The AB spectrum: two coupled protons, four lines, and their inversion

1. Model and conventions

Consider a dissolved photoresist component containing a trans-disubstituted alkene, X–CH=CH–Y, with different groups X and Y. We model its olefinic protons, A and B, as an isolated pair of spins 1/2 in a static magnetic field along z. Two spins are the fewest that can have both a frequency difference and a coupling. The aim is to recover these two quantities from the nuclear magnetic resonance spectrum.

We take all interactions as averaged to their isotropic parts by molecular tumbling, and we omit relaxation. Energies are divided by Planck's constant h and stated in hertz. Spin operators are dimensionless. The states α and β have I_z = +1/2 and −1/2; the operator I⁻ turns α into β, and I⁺ does the reverse. For a positive gyromagnetic ratio the Hamiltonian is

H = −ν_A I_Az − ν_B I_Bz + J I_A·I_B.   (1)

Here ν_A and ν_B are the resonance frequencies without coupling, both proportional to the field, and J is the field-independent scalar coupling. Define

ν₀ = (ν_A + ν_B)/2,   Δ = ν_A − ν_B,   D = √(Δ² + J²).

We take Δ > 0, J > 0 and ν₀ > (D + J)/2.

A weak transverse radio-frequency field drives both spins alike. By the golden rule, absorption is proportional to the population difference times the intensity

w = |⟨final|F⁻|initial⟩|²,   F⁻ = I_A⁻ + I_B⁻.

We assume thermal equilibrium at temperature T and work to leading order in hν₀/(k_B T) and (D + J)/ν₀. All lines then have the same population difference, and their areas are proportional to w.

2. The four levels

Use the basis αα, αβ, βα, ββ, with spin A written first. The coupling operator is

I_A·I_B = I_Az I_Bz + (I_A⁺ I_B⁻ + I_A⁻ I_B⁺)/2.

Its first term gives +1/4 for parallel spins and −1/4 for antiparallel spins. Its second term exchanges αβ with βα and gives zero on αα and ββ. The latter two are therefore eigenstates:

E(αα) = −ν₀ + J/4,   E(ββ) = ν₀ + J/4.

The states αβ and βα form a 2 × 2 block:

[ −J/4 − Δ/2     J/2        ]
[  J/2          −J/4 + Δ/2  ]

Introduce a mixing angle θ between 0 and π/4 through cos 2θ = Δ/D and sin 2θ = J/D. The eigenstates and energies of the block are

|+⟩ = sin θ |αβ⟩ + cos θ |βα⟩,   E₊ = −J/4 + D/2,
|−⟩ = cos θ |αβ⟩ − sin θ |βα⟩,   E₋ = −J/4 − D/2.   (2)

No expansion in J/Δ has been made, so (2) holds at any coupling strength.

3. The four lines

F⁻ turns αα into αβ + βα, and it turns each of αβ and βα into ββ. The two transitions involving |+⟩ thus have amplitude cos θ + sin θ, and the two involving |−⟩ have amplitude cos θ − sin θ. Squaring gives

w = 1 ± sin 2θ = 1 ± J/D.

The frequencies are the level differences. In descending order:

|−⟩ → ββ:   f₁ = ν₀ + (D + J)/2,   w₁ = 1 − J/D
αα → |+⟩:   f₂ = ν₀ + (D − J)/2,   w₂ = 1 + J/D
|+⟩ → ββ:   f₃ = ν₀ − (D − J)/2,   w₃ = 1 + J/D
αα → |−⟩:   f₄ = ν₀ − (D + J)/2,   w₄ = 1 − J/D   (3)

This is the AB spectrum: two doublets, each split by J, placed symmetrically about ν₀, with the inner lines stronger than the outer ones.

Replacing J by −J in (3) exchanges lines 1 and 2, and lines 3 and 4, together with their intensities. Replacing Δ by −Δ changes nothing. The spectrum therefore reveals neither the sign of J nor which proton has the higher frequency.

4. Inversion

The centre and the coupling follow directly from (3):

ν₀ = (f₁ + f₄)/2,   J = f₁ − f₂ = f₃ − f₄.

The outer span is P = f₁ − f₄ = D + J, and the inner span is Q = f₂ − f₃ = D − J. Their product is D² − J² = Δ², so

Δ = √[(f₁ − f₄)(f₂ − f₃)].   (4)

The ratio of inner to outer intensity is

r = (1 + J/D)/(1 − J/D) = (f₁ − f₄)/(f₂ − f₃).   (5)

The positions fix all three parameters of (1). Equation (5) then predicts the area ratio with nothing left to adjust, which makes it a test of whether four lines belong to one AB pair.

Suppose each position has an independent error of standard deviation s. Each span then has variance 2s². Since ∂Δ/∂P = Q/(2Δ) and ∂Δ/∂Q = P/(2Δ), the standard deviation of Δ is, to first order in s,

s_Δ = s √(P² + Q²)/(√2 Δ) = s √(D² + J²)/Δ.   (6)

5. Numbers

Assume a coupling J = 16 Hz, a relative shift difference Δ/ν₀ = 0.10 ppm and a reading error s = 0.1 Hz. The results below belong to this model alkene. At ν₀ = 300 MHz we have Δ = 30.0 Hz and D = 34.0 Hz, and (3) gives:

Line   f − ν₀ (Hz)   w
1      25.0          0.529
2      9.0           1.471
3      -9.0          1.471
4      -25.0         0.529

Now work backwards from the positions. The spans are P = 50.0 Hz and Q = 18.0 Hz. Equation (4) returns Δ = 30.0 Hz, with s_Δ = 0.13 Hz. Equation (5) gives r = 2.78, equal to the ratio of the tabulated intensities.

The midpoints of the two doublets are separated by D. Taking them for ν_A and ν_B would overestimate Δ by 13.3 %.

Changing the field scales Δ and leaves J fixed:

ν₀ (MHz)   Δ (Hz)   D (Hz)   r      s_Δ (Hz)
60         6.0      17.1     30.4   0.39
300        30.0     34.0     2.78   0.13
900        90.0     91.4     1.42   0.10

From the first row to the last, the intensities become more even and the error in Δ falls.

At Δ = √3 J we have D = 2J, so the four lines are equally spaced, with intensities 1:3:3:1. The model reaches this point at ν₀ = 277 MHz. At any other field the central gap D − J differs from the two side gaps J.

6. The AX and A₂ limits

The AX limit is Δ → ∞ at fixed J. From the definition of D,

D − Δ = J²/(D + Δ) < J²/(2Δ).

Each line therefore lies within J²/(4Δ) of its limiting position, ν_A ± J/2 or ν_B ± J/2. The angle θ tends to zero, the eigenstates become the product states, and all four intensities tend to 1.

The A₂ limit is Δ → 0, where D → J and θ → π/4. The inner lines merge at ν₀ with a combined intensity of 4. The outer lines approach ν₀ ± J while their intensities vanish, because |−⟩ becomes the singlet (αβ − βα)/√2, which F⁻ connects to no other state. A single line remains, whatever the value of J.

The inner lines part from the centre and the outer lines move out from ν₀ ± J as the field rises, until they form two doublets whose midpoints approach ν_A and ν_B. The figure follows this passage from A₂ towards AX by plotting the four positions (3) and the two uncoupled frequencies, as offsets from ν₀, for the model alkene with J = 16 Hz and Δ/ν₀ = 0.10 ppm. Each doublet keeps the splitting J throughout, and at the marked ν₀ = 277 MHz the four lines are equally spaced.

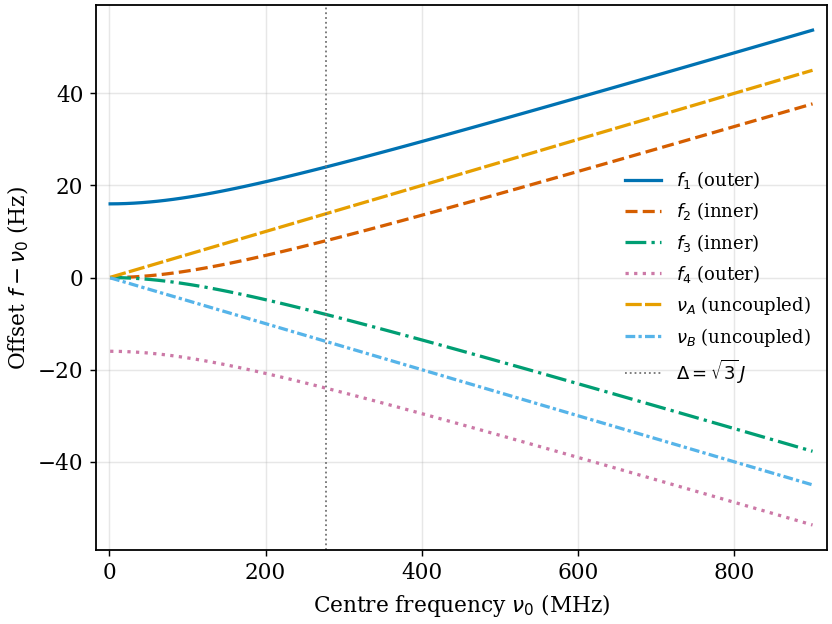

7. Comparison with the general sum rules

Extend (1) to N spins 1/2 of one isotope, with frequencies ν_k and any isotropic couplings J_kl I_k·I_l, and let F⁻ = Σ I_k⁻. A scalar product is unchanged by a joint rotation of all spins, so each coupling term commutes with F⁻. With [I_z, I⁻] = −I⁻ this leaves

[H, F⁻] = Σ ν_k I_k⁻.

Between eigenstates of H, a matrix element of this commutator equals the line frequency f times the element of F⁻. Sums over all lines thus become traces. The trace of I_k⁺ I_l⁻ is 2^(N−1) for k = l and zero otherwise, so

Σ w = N·2^(N−1),
Σ w f = 2^(N−1) Σ ν_k,
Σ w f² = 2^(N−1) Σ ν_k².   (7)

The intensity-weighted mean and variance of the spectrum are therefore those of the uncoupled frequencies ν_k, independent of the couplings. If all ν_k are equal, the variance is zero and the spectrum is one line, which extends the A₂ result to N spins.

For N = 2, equation (7) requires a total intensity of 4, a mean of ν₀ and a variance of Δ²/4. The intensities in (3) add to 4, and their symmetry puts the mean at ν₀. Their variance is

[(1 − J/D)(D + J)² + (1 + J/D)(D − J)²]/8 = (D² − J²)/4 = Δ²/4,

as required. For the four tabulated lines the root-mean-square distance from the centre is 15.0 Hz, half the Δ found from (4). The coupling pushes the outer lines outward and transfers intensity to the inner lines in the proportion that keeps this width at Δ/2.